# Appendix: Closed solutions for regularised effective cluster interactions

A cluster expansion writes the energies of ordered structures as $y = XJ + \varepsilon$. The vector $y$ holds the (possibly weighted) energies, each column of $X$ belongs to one class of clusters, and $J$ holds the effective cluster interactions (ECI). The following conventions hold throughout.

- $X$ is dimensionless, so $y$ and $J$ are energies.
- The errors $\varepsilon$ are independent and Gaussian, with mean zero and variance $s^2$ for each component of $y$.
- The quadratic penalty is $\tfrac12 J^T\Lambda J$, with $\Lambda$ symmetric, positive semidefinite and dimensionless.
- The $\ell_1$ penalty is $\tau\sum_k |J_k|$, with $\tau>0$ an energy.
- Both penalties are added to $\tfrac12\|y-XJ\|^2$. Without the factor $\tfrac12$ in front of the squared residual, the threshold derived below would be $\tau/2$.

## Problem 1. The Gaussian posterior

The prior density of $J$ is proportional to $\exp(-J^T\Lambda J/2s^2)$, and $A = X^TX+\Lambda$ is positive definite. Find the posterior distribution of $J$.

**Solution.** By Bayes' theorem the posterior density is proportional to likelihood times prior, that is, to $\exp(-S/2s^2)$ with

$$S = \|y-XJ\|^2 + J^T\Lambda J = J^TAJ - 2J^TX^Ty + y^Ty .$$

Since $A$ is invertible, define $\hat J = A^{-1}X^Ty$. Then $X^Ty = A\hat J$, and completing the square gives

$$S = (J-\hat J)^TA(J-\hat J) + y^Ty - \hat J^TA\hat J .$$

The last two terms do not contain $J$. The posterior is therefore Gaussian, with

$$\boxed{\hat J = (X^TX+\Lambda)^{-1}X^Ty,\qquad \operatorname{Cov}(J) = s^2(X^TX+\Lambda)^{-1}}$$

Its mean is also its mode, so $\hat J$ minimises the penalised sum of squares. A zero eigenvalue of $\Lambda$ stands for a flat prior along its eigenvector; the derivation still holds because it needs $A$, and not $\Lambda$, to be invertible. For given $s$ and $\Lambda$ the covariance does not contain $y$: it is fixed by the choice of structures before their energies are known.

## Problem 2. Orthonormal columns decouple the ECI

Let $X^TX = I$ and $\Lambda = \operatorname{diag}(\lambda_k)$ with $\lambda_k\ge 0$. Express the ridge solution through the unpenalised solution $J^0$, and show that the squared residual splits into one term per ECI.

**Solution.** With $\Lambda=0$, Problem 1 gives $J^0 = X^Ty$. With the penalty, $A$ is diagonal with entries $1+\lambda_k$, so that

$$\hat J_k = \frac{J^0_k}{1+\lambda_k},\qquad \operatorname{Var}(J_k) = \frac{s^2}{1+\lambda_k},$$

and different ECI are uncorrelated in the posterior. For $\lambda_k>0$ the prior variance is $s^2/\lambda_k$, and the shrinkage factor is the ratio of prior variance to the sum of prior and error variance:

$$\frac{s^2/\lambda_k}{s^2/\lambda_k+s^2} = \frac{1}{1+\lambda_k}.$$

For the residual, put $\Lambda=0$ and $A=I$ in the completed square:

$$\tfrac12\|y-XJ\|^2 = \tfrac12\sum_k (J_k-J^0_k)^2 + \tfrac12\left(\|y\|^2-\|J^0\|^2\right).$$

Any penalty that is a sum over single ECI can thus be minimised one ECI at a time.

## Problem 3. Soft thresholding

For orthonormal columns, minimise $\tfrac12\|y-XJ\|^2+\tau\sum_k|J_k|$. Find the prior for which the minimiser is the posterior mode, and compare the result with the ridge.

**Solution.** By Problem 2 it suffices to minimise, for each ECI,

$$\varphi(J) = \tfrac12(J-J^0)^2+\tau|J| .$$

This function is strictly convex, so it has at most one minimiser.

*Case $J^0>\tau$.* For $J>0$ the derivative is $J-J^0+\tau$. It vanishes at $J=J^0-\tau$, which is positive as required.

*Case $J^0<-\tau$.* For $J<0$ the derivative is $J-J^0-\tau$. It vanishes at $J=J^0+\tau$, which is negative as required.

*Case $|J^0|\le\tau$.* For every $J\neq 0$,

$$\varphi(J)-\varphi(0) = \tfrac12J^2-J^0J+\tau|J| \ge \tfrac12J^2+(\tau-|J^0|)|J| > 0,$$

so the minimiser is $J=0$. The three cases combine into

$$\boxed{\hat J_k = \operatorname{sign}(J^0_k)\,\max(|J^0_k|-\tau,\,0)}$$

A Laplace prior with density proportional to $\exp(-|J_k|/b)$ adds $|J_k|/b$ to the negative logarithm of the posterior. Multiplication by $s^2$ recovers $\varphi$ with $\tau=s^2/b$, so soft thresholding gives the posterior mode for this prior.

The ridge multiplies, and the threshold subtracts. With finite $\lambda$ the ridge turns no non-zero $J^0_k$ into zero, whereas the threshold removes each ECI with $|J^0_k|\le\tau$. The threshold leaves the larger magnitude when $|J^0_k|-\tau>|J^0_k|/(1+\lambda)$, which means

$$|J^0_k| > \tau\,\frac{1+\lambda}{\lambda}.$$

## Problem 4. Orthonormal columns for a rock-salt nitride

In rock-salt Ti–Ta–N let the nitrogen sublattice be full, and let Ti and Ta share the face-centred cubic metal sublattice. Take as data set the structures whose periodic unit is the cubic cell with four metal sites. Construct orthonormal columns for it.

**Solution.** Let $\sigma_i=+1$ for Ta and $-1$ for Ti. Translations of the metal sublattice and cubic rotations map all placements of $n$ Ta atoms on the four sites onto each other. The energy per metal atom, $E_n$, therefore depends on $n$ alone, and $g_n=\binom4n$ placements share it. The data set has five distinct structures, $n=0,\dots,4$.

Let $e_k$ be the sum of the products of $\sigma_i$ over all clusters of $k$ sites in the cell, and write

$$E_n = \sum_{k=0}^{4}V_k\,e_k(n),\qquad \sum_k e_k(n)\,t^k = (1+t)^n(1-t)^{4-n}.$$

Clusters of the crystal that fold onto the same sites of the cell share one $V_k$. Expanding the generating function gives:

| $n$ | compound | $g_n$ | $e_0$ | $e_1$ | $e_2$ | $e_3$ | $e_4$ |
|---|---|---|---|---|---|---|---|
| 0 | TiN | 1 | 1 | −4 | 6 | −4 | 1 |
| 1 | Ti₃TaN₄ | 4 | 1 | −2 | 0 | 2 | −1 |
| 2 | TiTaN₂ | 6 | 1 | 0 | −2 | 0 | 1 |
| 3 | TiTa₃N₄ | 4 | 1 | 2 | 0 | −2 | −1 |
| 4 | TaN | 1 | 1 | 4 | 6 | 4 | 1 |

Now sum $e_ke_l$ over all $2^4$ placements. A product of two different clusters keeps at least one unsquared $\sigma_i$ and sums to zero. A cluster multiplied by itself gives 1 in each placement. Hence

$$\sum_n g_n\,e_k(n)\,e_l(n) = 2^4 g_k\,\delta_{kl},$$

and the choice

$$X_{nk} = \frac{\sqrt{g_n}\,e_k(n)}{4\sqrt{g_k}},\qquad y_n=\sqrt{g_n}\,E_n,\qquad J_k = 4\sqrt{g_k}\,V_k$$

satisfies $X^TX=I$. Equal error variance $s^2$ for each $y_n$ means a variance $s^2/g_n$ for $E_n$; this is the error model used below.

## Problem 5. What the two penalties do to the convex hull

In the data set of Problem 4 leave $J_0$ and $J_1$ unpenalised, and penalise $J_2$, $J_3$ and $J_4$ with a common $\lambda$ or a common $\tau$. How do the distances from the tie lines

$$D_1 = E_1-\tfrac12(E_0+E_2),\qquad D_3 = E_3-\tfrac12(E_2+E_4)$$

change?

**Solution.** The functions $e_0=1$ and $e_1=2n-4$ are affine in $n$ and cancel in $D_1$ and $D_3$. The other columns of the table give $D_1=-2V_2+4V_3-2V_4$ and $D_3=-2V_2-4V_3-2V_4$, or

$$D_{1} = -\frac{J_2}{2\sqrt6}+\frac{J_3}{2}-\frac{J_4}{2},\qquad D_{3} = -\frac{J_2}{2\sqrt6}-\frac{J_3}{2}-\frac{J_4}{2}.$$

*Ridge.* Five columns reproduce five energies, so the unpenalised fit returns the data. The ridge divides $J_2$, $J_3$ and $J_4$ by $1+\lambda$, and hence also $D_1$ and $D_3$. The same holds for the energy of any structure relative to any mixture of the others at equal composition, because the affine part cancels there too. A positive factor preserves signs, so the hull of the posterior-mean energies has the same vertices as the hull of the data.

The posterior variance follows from the uncorrelated ECI of Problem 2:

$$\operatorname{Var}(D_1)=\operatorname{Var}(D_3) = \frac{s^2}{1+\lambda}\left(\frac1{24}+\frac14+\frac14\right) = \frac{13}{24}\,\frac{s^2}{1+\lambda}.$$

*Threshold.* Suppose that $J^0_2>\tau$, $J^0_4<-\tau$ and $|J^0_3|\le\tau$. Then $\hat J_2=J^0_2-\tau$, $\hat J_3=0$ and $\hat J_4=J^0_4+\tau$. With $D^0_1+D^0_3=-J^0_2/\sqrt6-J^0_4$ for the data,

$$\hat D_1=\hat D_3 = \tfrac12(D^0_1+D^0_3)-\frac{\tau}{2}\left(1-\frac1{\sqrt6}\right).$$

The two distances become equal. If $D^0_1+D^0_3\le0$, both are negative, even when one of them was positive in the data. Under these conditions soft thresholding can place a compound below a tie line that it lay above.

## Problem 6. Application to the Ti–Ta–N data set

Use a model data set with assumed energies $E_1=$ −50 meV, $E_2=$ −90 meV and $E_3=$ −42 meV per metal atom, counted from the straight line through the two end members, so that $E_0=E_4=0$. Also assumed are $s=$ 10 meV, $\lambda=$ 0.1 and $\tau=$ 12 meV. Find the ECI, the fitted energies and the hulls.

**Solution.** Subtracting a straight line in $n$ from the energies changes $J^0_0$ and $J^0_1$ alone. These are unpenalised, so the choice of reference line does not affect the distances from the tie lines.

The ECI follow from $J^0=X^Ty$ and the two shrinkage rules (all in meV):

| $k$ | $J^0_k$ | ridge | soft threshold |
|---|---|---|---|
| 0 | −227 | −227 | −227 |
| 1 | 8.00 | 8.00 | 8.00 |
| 2 | 110 | 100 | 98.2 |
| 3 | −8.00 | −7.27 | 0 |
| 4 | −43.0 | −39.1 | −31.0 |

The triplet term $J^0_3$ lies within the threshold and vanishes. The magnitude above which the threshold would leave more than the ridge is 132 meV. All three penalised ECI lie below it, so the threshold shrinks each of them more strongly than the ridge does.

Inserting the ECI into $E_n=\sum_kX_{nk}J_k/\sqrt{g_n}$ gives the fitted energies (meV per metal atom):

| compound | data | ridge | soft threshold |
|---|---|---|---|
| TiN | 0 | −5.52 | −8.35 |
| Ti₃TaN₄ | −50 | −50.8 | −51.0 |
| TiTaN₂ | −90 | −87.0 | −84.6 |
| TiTa₃N₄ | −42 | −43.2 | −47.0 |
| TaN | 0 | −4.80 | −0.348 |

The fitted end members are no longer at zero, so each hull is drawn through its own fitted energies. The distances from the tie lines are, in meV per metal atom:

| distance | data | ridge | soft threshold |
|---|---|---|---|
| $D_1$ (Ti₃TaN₄) | −5.00 | −4.55 | −4.55 |
| $D_3$ (TiTa₃N₄) | 3.00 | 2.73 | −4.55 |

*Data and ridge.* The hull vertices are TiN, Ti₃TaN₄, TiTaN₂ and TaN. The compound TiTa₃N₄ lies above the tie line between TiTaN₂ and TaN.

*Soft threshold.* The slopes between successive compositions increase throughout, so all five structures are vertices. TiTa₃N₄ has become a ground state of the fitted model.

The change of TiTa₃N₄ into a ground state under soft thresholding is followed in the figure, which shows both distances from the tie lines against $\tau$ with the data energies held fixed. $\hat D_3$ changes sign at $\tau=$ 3.8 meV, before the triplet term is removed. From $\tau=|J^0_3|=$ 8.00 meV onwards the two distances coincide, and at the assumed $\tau$ of 12 meV both are negative.

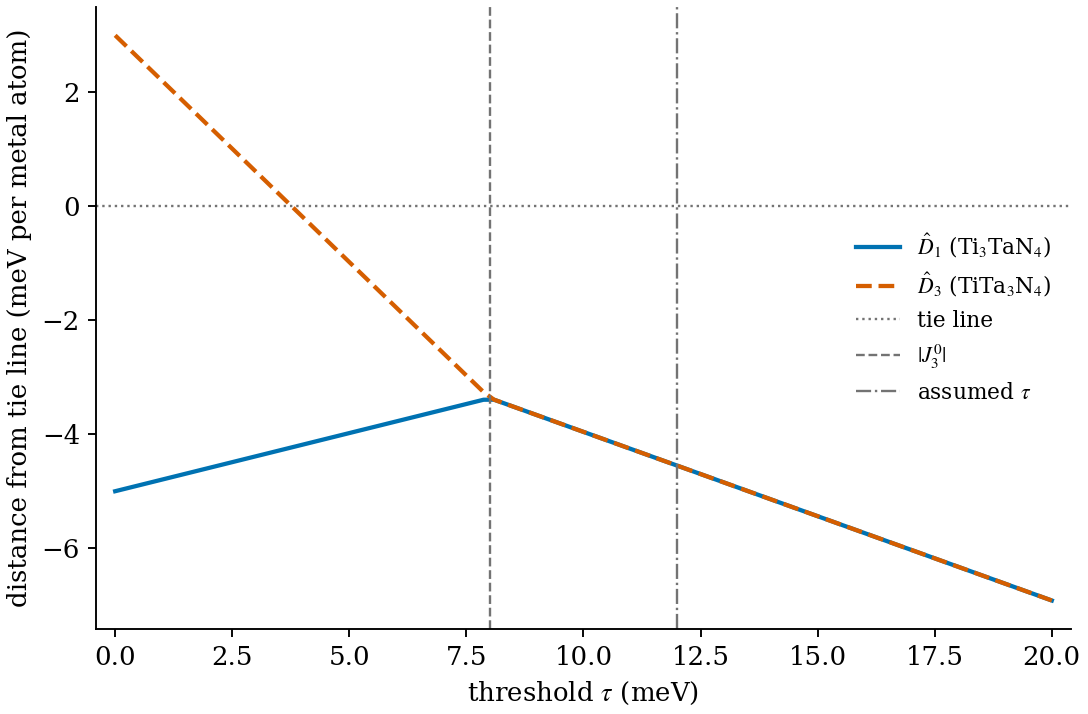

The new vertex has a definite range of chemical potential. At zero temperature, with a full nitrogen sublattice, the stable structure minimises $E_n-(n/4)\,\Delta\mu$, where $\Delta\mu=\mu_{\mathrm{Ta}}-\mu_{\mathrm{Ti}}$. TiTa₃N₄ is stable for $4(E_3-E_2)<\Delta\mu<4(E_4-E_3)$, an interval of width $-8D_3$. In the thresholded model this is 36.4 meV; in the data and in the ridge mean $D_3$ is positive, and no such interval exists.

The Gaussian posterior adds an uncertainty to the ridge result. The standard deviation of $D_1$ and of $D_3$ is 7.02 meV, and the probability that a distance is negative is

$$P(D<0) = \tfrac12\operatorname{erfc}\!\left(\frac{\hat D}{\sqrt{2\operatorname{Var}(D)}}\right).$$

This gives 0.74 for Ti₃TaN₄ and 0.35 for TiTa₃N₄. For both compounds the mean distance is smaller in magnitude than its standard deviation. Under the assumed errors and prior, the five energies thus leave the side of the tie line open for both, while the two point estimates disagree on TiTa₃N₄.